\section*{Cubic anisotropy: two constants and three candidate easy axes}

\subsection*{Energy and conventions}

Take a uniformly magnetized single-crystal electrode of a magnetic memory cell. Its lattice is held cubic, no field is applied, and shape and surface terms are left out. The easy axis is then the crystal direction in which the anisotropy energy density $f$ is lowest. Let $a_1,a_2,a_3$ be the direction cosines of the magnetization along the cube axes, so that
\begin{equation}
a_1^2+a_2^2+a_3^2=1 .
\label{eq:norm}
\end{equation}
Three combinations will be needed:
\begin{equation}
p=a_1^2a_2^2+a_2^2a_3^2+a_3^2a_1^2,\qquad
q=a_1^2a_2^2a_3^2,\qquad
S=a_1^4+a_2^4+a_3^4 .
\label{eq:pqs}
\end{equation}

The electrode is fcc nickel at 77 K and 300 K. Both temperatures lie below the compiled Curie temperature of 627.5 K (M. Pajda 2001), so the crystal is ferromagnetic at both. Its anisotropy is represented by a model energy,
\begin{equation}
f=A\,p+B\,S+C\,q ,
\label{eq:source}
\end{equation}
with the assumed coefficients below, in kJ\,m$^{-3}$. All anisotropy results that follow belong to this model.

\begin{center}
\begin{tabular}{lrrr}
\hline
Temperature & $A$ & $B$ & $C$ \\
\hline
77 K & −20 & 30 & 60 \\
300 K & −2 & 1.5 & −2 \\
\hline
\end{tabular}
\end{center}

The task is to find the easy axis at each temperature.

\subsection*{A wrong attempt}

\textbf{The reasoning in this section is wrong, and so is its easy axis at 77 K.}

\begin{quote}
Cubic symmetry permits $p$, $S$ and $q$. These are three independent invariants, so each has its own anisotropy constant. The constant of $S$ is separate from the first anisotropy constant $K_1$, which multiplies $p$, and from the second, $K_2$, which multiplies $q$. Comparison with (\ref{eq:source}) gives
\begin{equation}
K_1=A,\qquad K_2=C .
\label{eq:wrong}
\end{equation}
For negative $K_1$ the easy axis is $\langle110\rangle$ if $K_2>-9K_1/4$, and $\langle111\rangle$ if $K_2<-9K_1/4$.

At 77 K the threshold $-9K_1/4$ is 45.0 kJ\,m$^{-3}$. The value of $K_2$, 60 kJ\,m$^{-3}$, is above it, so the easy axis is $\langle110\rangle$.

At 300 K the threshold is 4.50 kJ\,m$^{-3}$. The value of $K_2$, −2 kJ\,m$^{-3}$, is below it, so the easy axis is $\langle111\rangle$.
\end{quote}

\subsection*{The symptom}

Equation (\ref{eq:source}) can be evaluated along the three axes without naming any anisotropy constant. Along $\langle100\rangle$, $\langle110\rangle$ and $\langle111\rangle$ the squares of the cosines are $(1,0,0)$, $(1/2,1/2,0)$ and $(1/3,1/3,1/3)$, up to order. Hence
\begin{equation}
f_{100}=B,\qquad
f_{110}=\frac{A}{4}+\frac{B}{2},\qquad
f_{111}=\frac{A}{3}+\frac{B}{3}+\frac{C}{27}.
\label{eq:direct}
\end{equation}
In kJ\,m$^{-3}$ these energies are:

\begin{center}
\begin{tabular}{lrrr}
\hline
Temperature & $f_{100}$ & $f_{110}$ & $f_{111}$ \\
\hline
77 K & 30.0 & 10.0 & 5.56 \\
300 K & 1.50 & 0.250 & −0.241 \\
\hline
\end{tabular}
\end{center}

At 77 K the energy along $\langle111\rangle$ is lower than along $\langle110\rangle$. The axis named by the attempt therefore cannot be the easy one. At 300 K the attempt names the axis that is lowest in the table, so the name of the axis does not reveal the error there.

\subsection*{The faulty line}

The faulty line is ``These are three independent invariants''. Squaring (\ref{eq:norm}) gives $S+2p=1$, or
\begin{equation}
S=1-2p .
\label{eq:identity}
\end{equation}
The fourth-power sum is a constant plus a multiple of $p$. Its coefficient therefore contributes to $K_1$, and (\ref{eq:wrong}) omits that contribution.

The same identity shows that $A$ alone has no physical meaning. For any energy density $t$, the expression $t(S+2p-1)$ is zero in every direction. Adding it to $f$ leaves the energy unchanged, yet replaces $A$ by $A+2t$ and $B$ by $B+t$. The combination $A-2B$ keeps its value.

This also affects fitting. In a least-squares fit with columns $1$, $p$ and $S$, the first column minus twice the second minus the third is zero for every set of directions. Such a fit cannot determine the three coefficients separately. Removing the column $S$ removes this dependence.

\subsection*{The mended derivation}

\paragraph{Step 1: what symmetry permits.}
Expand the energy in powers of the direction cosines through sixth order. A half turn about cube axis 1 changes $(a_1,a_2,a_3)$ into $(a_1,-a_2,-a_3)$. Time reversal then reverses all three components and gives $(-a_1,a_2,a_3)$. Both operations leave the energy unchanged, so the energy is even in $a_1$. The same argument for the other axes makes it even in $a_2$ and $a_3$.

The energy is thus a polynomial of degree at most three in
\begin{equation}
x_i=a_i^2,\qquad x_i\ge0,\qquad x_1+x_2+x_3=1 .
\label{eq:x}
\end{equation}
A quarter turn about a cube axis exchanges the two other squares, so the polynomial can be taken as symmetric in $x_1,x_2,x_3$. By the fundamental theorem of symmetric polynomials it is a polynomial in $x_1+x_2+x_3$, $p$ and $q$. The first of these equals 1. Since $p$ has degree two and $q$ has degree three in the $x_i$, what remains through degree three is
\begin{equation}
E=K_0+K_1p+K_2q .
\label{eq:E}
\end{equation}
The constant $K_0$ selects no direction. Two anisotropy constants are left.

\paragraph{Step 2: converting the coefficients.}
Substituting (\ref{eq:identity}) into (\ref{eq:source}) gives
\begin{equation}
K_0=B,\qquad K_1=A-2B,\qquad K_2=C .
\label{eq:right}
\end{equation}
For the model, $K_1$ is −80.0 kJ\,m$^{-3}$ at 77 K and −5.00 kJ\,m$^{-3}$ at 300 K. It is negative at both temperatures.

\paragraph{Step 3: energies of the three axes.}
Measured from $K_0$, the energies are
\begin{equation}
E_{100}=0,\qquad
E_{110}=\frac{K_1}{4},\qquad
E_{111}=\frac{K_1}{3}+\frac{K_2}{27}.
\label{eq:axes}
\end{equation}

\paragraph{Step 4: why no other direction can be lower.}
Comparing three energies settles the easy axis if every other direction is excluded. To do this, define the weights
\begin{equation}
w_{100}=1-4p+9q,\qquad
w_{110}=4(p-9q),\qquad
w_{111}=27q .
\label{eq:weights}
\end{equation}
They add up to 1, and substitution shows that
\begin{equation}
E-K_0=w_{100}E_{100}+w_{110}E_{110}+w_{111}E_{111}.
\label{eq:average}
\end{equation}
None of the weights is negative. For $w_{111}$ this follows from $x_i\ge0$. For $w_{110}$ it follows from
\begin{equation}
p-9q=x_1(x_2-x_3)^2+x_2(x_3-x_1)^2+x_3(x_1-x_2)^2 ,
\label{eq:squares}
\end{equation}
which holds because the $x_i$ add up to 1. For $w_{100}$, use
\begin{equation}
\begin{array}{rcl}
1-4p+9q&=&x_1(x_1-x_2)(x_1-x_3)\\
&&{}+x_2(x_2-x_1)(x_2-x_3)\\
&&{}+x_3(x_3-x_1)(x_3-x_2),
\end{array}
\label{eq:schur}
\end{equation}
whose right side is non-negative by Schur's inequality for non-negative $x_i$.

The energy in any direction is therefore a weighted average of the three axis energies, and it cannot lie below the lowest of them. If one axis energy is strictly lowest, the minimum requires its weight to be 1 and the other two weights to be zero. The weights then fix $p$ and $q$ at the values of that axis family, and these values fix the three squares up to order. No other direction shares the minimum.

\paragraph{Step 5: the phase diagram.}
Three pairwise comparisons of (\ref{eq:axes}) give the boundaries. The axes $\langle100\rangle$ and $\langle110\rangle$ have equal energy at $K_1=0$, $\langle100\rangle$ and $\langle111\rangle$ at $K_2=-9K_1$, and $\langle110\rangle$ and $\langle111\rangle$ at $K_2=-9K_1/4$. Selecting the lowest energy in each region gives:

\begin{center}
\begin{tabular}{ll}
\hline
Condition & Easy axis \\
\hline
$K_1>0$ and $K_2>-9K_1$ & $\langle100\rangle$ \\
$K_1<0$ and $K_2>-9K_1/4$ & $\langle110\rangle$ \\
$K_1\ge0$ and $K_2<-9K_1$ & $\langle111\rangle$ \\
$K_1\le0$ and $K_2<-9K_1/4$ & $\langle111\rangle$ \\
\hline
\end{tabular}
\end{center}

With the constants of (\ref{eq:right}), the threshold $-9K_1/4$ is 180 kJ\,m$^{-3}$ at 77 K and 11.2 kJ\,m$^{-3}$ at 300 K. At both temperatures $K_2$ is below the threshold. The easy axis of the model is $\langle111\rangle$ at both, in agreement with the direct evaluation.

$K_2$ is varied along the horizontal axis, and the curves give the values of $K_1$ that bound the $\langle100\rangle$ region from below and the $\langle111\rangle$ region from above, with $\langle110\rangle$ between them for $K_2>0$. At 77 K, where $K_2$ is 60 kJ\,m$^{-3}$, the wrong $K_1$ puts the model in the $\langle110\rangle$ region and the mended one puts it in the $\langle111\rangle$ region. At 300 K, where $K_2$ is −2 kJ\,m$^{-3}$, both points lie in the $\langle111\rangle$ region.

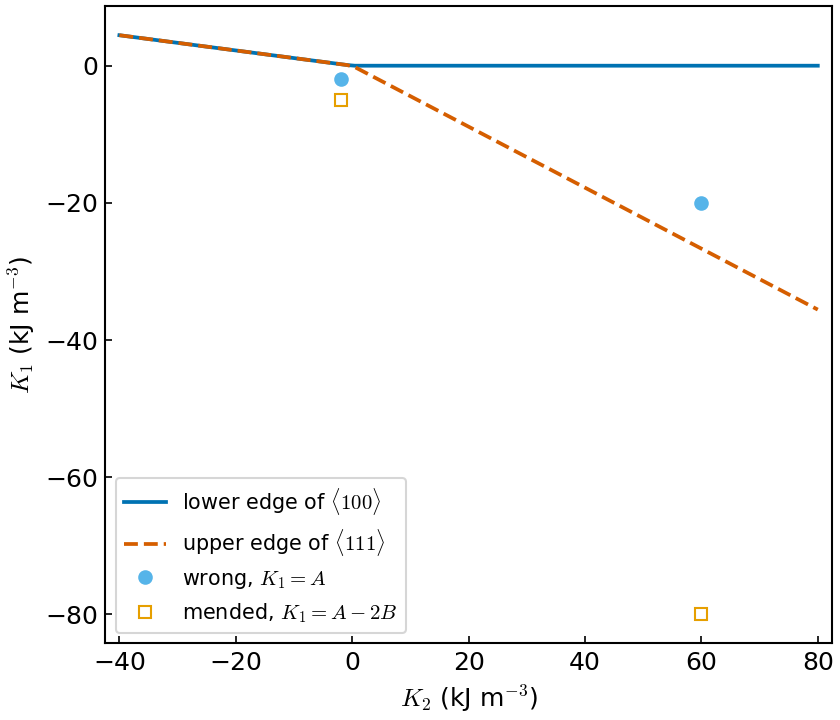

\subsection*{The size of the error}

The attempt misses the term $-2B$ in $K_1$, so its $K_1$ is too high by $2B$. A second measure is the height of $\langle110\rangle$ above $\langle111\rangle$,
\begin{equation}
\delta=E_{110}-E_{111}=-\frac{K_1}{12}-\frac{K_2}{27}.
\label{eq:delta}
\end{equation}
Raising $K_1$ by $2B$ lowers $\delta$ by $B/6$. The values in kJ\,m$^{-3}$ are:

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & 77 K & 300 K \\
\hline
$K_1$, wrong & −20 & −2 \\
$K_1$, mended & −80.0 & −5.00 \\
Error of $K_1$ & 60.0 & 3.00 \\
$\delta$, wrong & −0.556 & 0.241 \\
$\delta$, mended & 4.44 & 0.491 \\
Error of $\delta$ & −5.00 & −0.250 \\
\hline
\end{tabular}
\end{center}

At 77 K the error reverses the sign of $\delta$ and with it the choice of axis. At 300 K the sign survives, but the wrong $\delta$ is 49.1 percent of the mended one.

That remaining error matters for switching, because $\delta$ is the energy barrier per volume for uniform rotation between neighbouring $\langle111\rangle$ directions. To see this, rotate from $[111]$ to $[11\bar1]$. The component $a_3$ changes sign, so the path crosses $a_3=0$. There $q=0$ and $p=x_1x_2\le1/4$, so for $K_1<0$ the energy above $K_0$ is at least $K_1/4$. Paths between other neighbouring $\langle111\rangle$ directions follow by symmetry.

This lower bound is attained on the path $x_1=x_2=s$, $x_3=1-2s$, on which
\begin{equation}
\frac{dE}{ds}=2(1-3s)(K_1+K_2s).
\label{eq:path}
\end{equation}
For $K_1<0$ and $K_2<-2K_1$ this derivative is positive between $s=1/3$ and $s=1/2$. The energy then rises steadily from $[111]$ to $[110]$ and falls symmetrically to $[11\bar1]$. The mended constants meet both conditions at both temperatures, so the barrier is $\delta$. The attempt thus underestimates the barrier at 300 K although it names the correct axis.

\subsection*{Sixth powers follow the same rule}

Suppose an energy also contains $D\,(a_1^6+a_2^6+a_3^6)$. Cubing (\ref{eq:norm}) and collecting terms gives
\begin{equation}
a_1^6+a_2^6+a_3^6=1-3p+3q .
\label{eq:sixth}
\end{equation}
The constants to use in the phase diagram become
\begin{equation}
K_1=A-2B-3D,\qquad K_2=C+3D .
\label{eq:general}
\end{equation}
A sixth-power term therefore changes both constants and adds no third one. Once a cubic energy through sixth order is reduced to $p$ and $q$, its easy axis can be read from the phase diagram.